# Appendix: One-mode model of the thermal-tail swing in a tunnel transistor

## Statement and conventions

Electron energies are counted upward. The degenerate p-type source has its valence-band edge at $E_V$ and its Fermi level at $E_F=E_V-\Delta$, with $\Delta>0$. The conduction-band edge of the channel lies at $E_C$. The tunnel window is the energy overlap

$$\Delta\Phi=E_V-E_C>0 .$$

The gate moves $E_C$ and leaves $E_V$ and $E_F$ fixed. Its efficiency is $\eta=q^{-1}\,d\Delta\Phi/dV_G>0$, where $q$ is the positive elementary charge. The current $I$ is taken as a magnitude, and the swing is $S=dV_G/d\log_{10}I$.

The premises are:

1. The transmission is constant in energy across the window and does not change with gate voltage.
2. The drain supplies no electrons to the window.
3. The whole window lies in the Boltzmann tail of the source: $\Delta-\Delta\Phi\gg kT$.

The general statement is then

$$S=\frac{\ln 10}{\eta}\,\frac{kT}{q}\left[1-e^{-\Delta\Phi/kT}\right]. \tag{1}$$

## The model: one mode on each side

Let one orbital mode of the source valence band meet one orbital mode of the channel conduction band, each with two spin states. Inside the window both modes propagate. Above $E_V$ the source has no propagating state, and below $E_C$ the channel has none, so the transmission vanishes outside the window.

For each spin, the junction connects flux-normalised incoming and outgoing amplitudes through

$$s=\begin{pmatrix}\cos\theta & i\sin\theta\\ i\sin\theta & \cos\theta\end{pmatrix},\qquad s^\dagger s=1 ,$$

with a fixed angle $\theta$. The transmission probability is $\tau=\sin^2\theta$, the same at every energy in the window. With an empty drain, the Landauer formula gives

$$I=\frac{2q}{h}\,\tau\int_{E_V-\Delta\Phi}^{E_V} f(E)\,dE , \tag{2}$$

where $f$ is the source occupation.

## Closed solution

In the Boltzmann tail, $f(E)=e^{-(E-E_F)/kT}$. Put $y=(E_V-E)/kT$, $x=\Delta\Phi/kT$ and $d=\Delta/kT$. The exponent becomes $y-d$, and

$$I=\frac{2q}{h}\,\tau\,kT\int_0^x e^{y-d}\,dy=\frac{2q}{h}\,\tau\,kT\,e^{-d}\left(e^x-1\right). \tag{3}$$

The prefactor does not depend on the gate voltage, so

$$\frac{d\ln I}{dV_G}=\frac{q\eta}{kT}\,\frac{e^x}{e^x-1}=\frac{q\eta}{kT}\,\frac{1}{1-e^{-x}} .$$

Since $S=\ln 10\,/\,(d\ln I/dV_G)$, equation (1) follows. With Boltzmann occupation, the one-mode model reproduces it without further approximation.

The bracket in (1) comes from the upper end of the window. The lower edge $E_C$ moves down into exponentially higher occupation, which alone would give the thermal swing $\ln(10)\,kT/q$. The cut at $E_V$ removes the states above it from the current and thereby subtracts the 1 in $e^x-1$. The degeneracy $\Delta$ scales the current by $e^{-\Delta/kT}$ but cancels from the swing.

Two limits of the Boltzmann expression follow:

- For $x\to0$, $\eta S\to\ln(10)\,\Delta\Phi/q$, which vanishes with the window.
- For $x\to\infty$, $\eta S\to\ln(10)\,kT/q$. To approach this limit within premise 3, $\Delta$ must grow as well, so that $\Delta-\Delta\Phi\gg kT$ still holds.

## Fermi occupation in the same model

The full occupation $f(E)=1/[1+e^{(E-E_F)/kT}]$ also gives a closed form. Differentiating (2) with respect to its lower limit yields, for any $f$ that is positive at $E_C$,

$$\eta S=\frac{\ln 10}{q}\,\frac{1}{f(E_C)}\int_{E_C}^{E_V}f(E)\,dE . \tag{4}$$

For the Fermi function this is

$$\eta S_F=\ln(10)\,\frac{kT}{q}\left(1+e^{d-x}\right)\ln\frac{1+e^{x-d}}{1+e^{-d}} . \tag{5}$$

At fixed $x$ and $d\to\infty$, the product of the last two factors tends to $e^{d-x}\left(e^{x-d}-e^{-d}\right)=1-e^{-x}$, which restores (1).

The difference at finite $d$ can be bounded. Write $u=e^{-(E-E_F)/kT}$ and let $u_C=e^{-(\Delta-\Delta\Phi)/kT}$ be its value at $E_C$. Then

$$\frac{f(E)}{f(E_C)}=\frac{u}{u_C}\,\frac{1+u_C}{1+u} .$$

Within the window $0<u\le u_C$, so the last fraction lies between 1 and $1+u_C$. Integration over the window gives

$$S\le S_F\le S\,(1+u_C), \tag{6}$$

with $S$ from (1). The relative error of the Boltzmann result is therefore at most $u_C$, the tail factor at the lower edge of the window.

## Numbers for a model InGaAs source

Consider a model p-type InGaAs source with $\Delta=$ 0.10 eV at 300 K. The material enters through this degeneracy alone. The transmission is assumed to be $\tau=$ 0.01. Then $kT=$ 25.9 meV, $\Delta/kT=$ 3.87, and the thermal swing $\ln(10)\,kT/q$ is 59.5 mV per decade.

In the table, $I$ follows from (3), $\eta S$ from (1), $\eta S_F$ from (5), and the last column is the upper bound in (6). Swings are in mV per decade.

| $\Delta\Phi$ (meV) | $I$ (nA) | $\eta S$ | $\eta S_F$ | $\eta S(1+u_C)$ |
|---:|---:|---:|---:|---:|
| 5 | 0.0893 | 10.5 | 10.5 | 10.7 |
| 10 | 0.198 | 19.1 | 19.2 | 19.7 |
| 20 | 0.489 | 32.1 | 32.4 | 33.5 |
| 30 | 0.917 | 40.9 | 41.8 | 43.6 |

At the widest window listed, the lower edge is still 2.71 $kT$ above the Fermi level. There the Fermi swing exceeds the Boltzmann swing by 2.21 %, within the bound of 6.67 %. Both values remain below the thermal swing.

The two swings nearly coincide for narrow windows and separate as the window widens: the Boltzmann result levels off below the thermal swing, while the Fermi result rises above it before the lower edge reaches the Fermi level at $\Delta\Phi=\Delta$. The curves show $\eta S$ from (1) and $\eta S_F$ from (5) against $\Delta\Phi$, with $\Delta=$ 0.10 eV and $T=$ 300 K held fixed; the horizontal line marks $\ln(10)\,kT/q$.

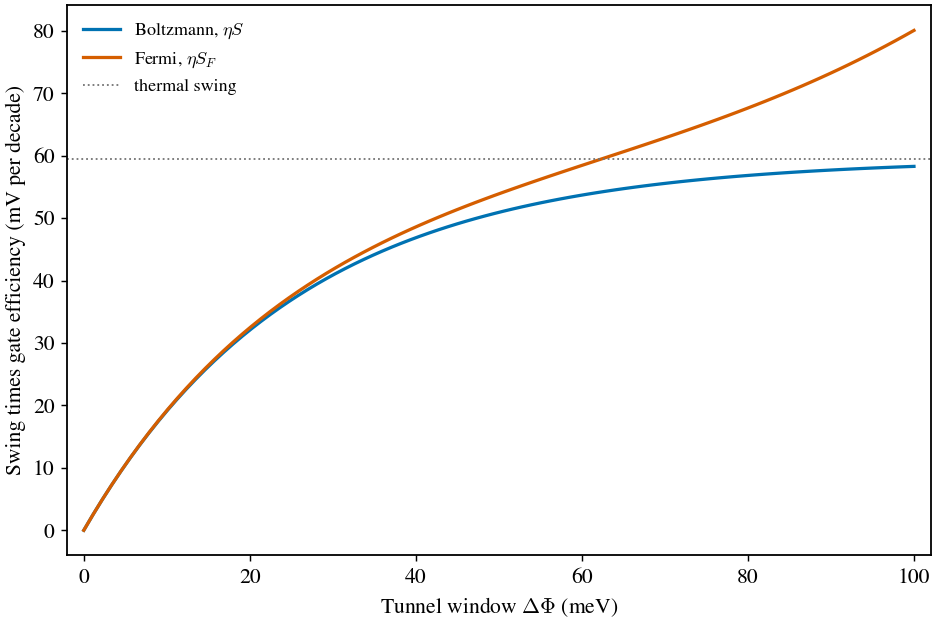

The gate efficiency converts these values into a swing in gate voltage. For an assumed $\eta=$ 0.8, the window of 20 meV has $S=$ 40.1 mV per decade according to (1).

## Comparison with the general statement

For several modes, the Landauer current contains the total transmission $\mathcal T=\sum_n\tau_n$, where the $\tau_n$ are the eigenvalues of $t^\dagger t$ and $t$ is the transmission matrix from source to drain. If $\mathcal T$ is constant in energy across the common window and independent of gate voltage, it replaces $\tau$ in (2) and cancels from (4). Equation (1) is thus the same for one mode and for many. The single mode contains everything that determines the swing: a moving lower edge, a fixed upper edge and an exponential occupation between them.

A source filled throughout the window separates the effect of the tail from that of the window. Setting $f=1$ in (4) gives $\eta S_{\text{filled}}=\ln(10)\,\Delta\Phi/q$. Because

$$1-e^{-x}=\int_0^x e^{-y}\,dy<x\qquad(x>0),$$

the tail swing (1) is smaller than the filled-source swing at the same window. At 20 meV the two values of $\eta S$ are 32.1 and 46.1 mV per decade. The ratio of the tail current to the filled-source current is the mean occupation,

$$\frac{I}{I_{\text{filled}}}=e^{-d}\,\frac{e^x-1}{x},$$

which equals 0.0315 at this window. In this model, the smaller swing of the thermal tail is accompanied by this reduction in current.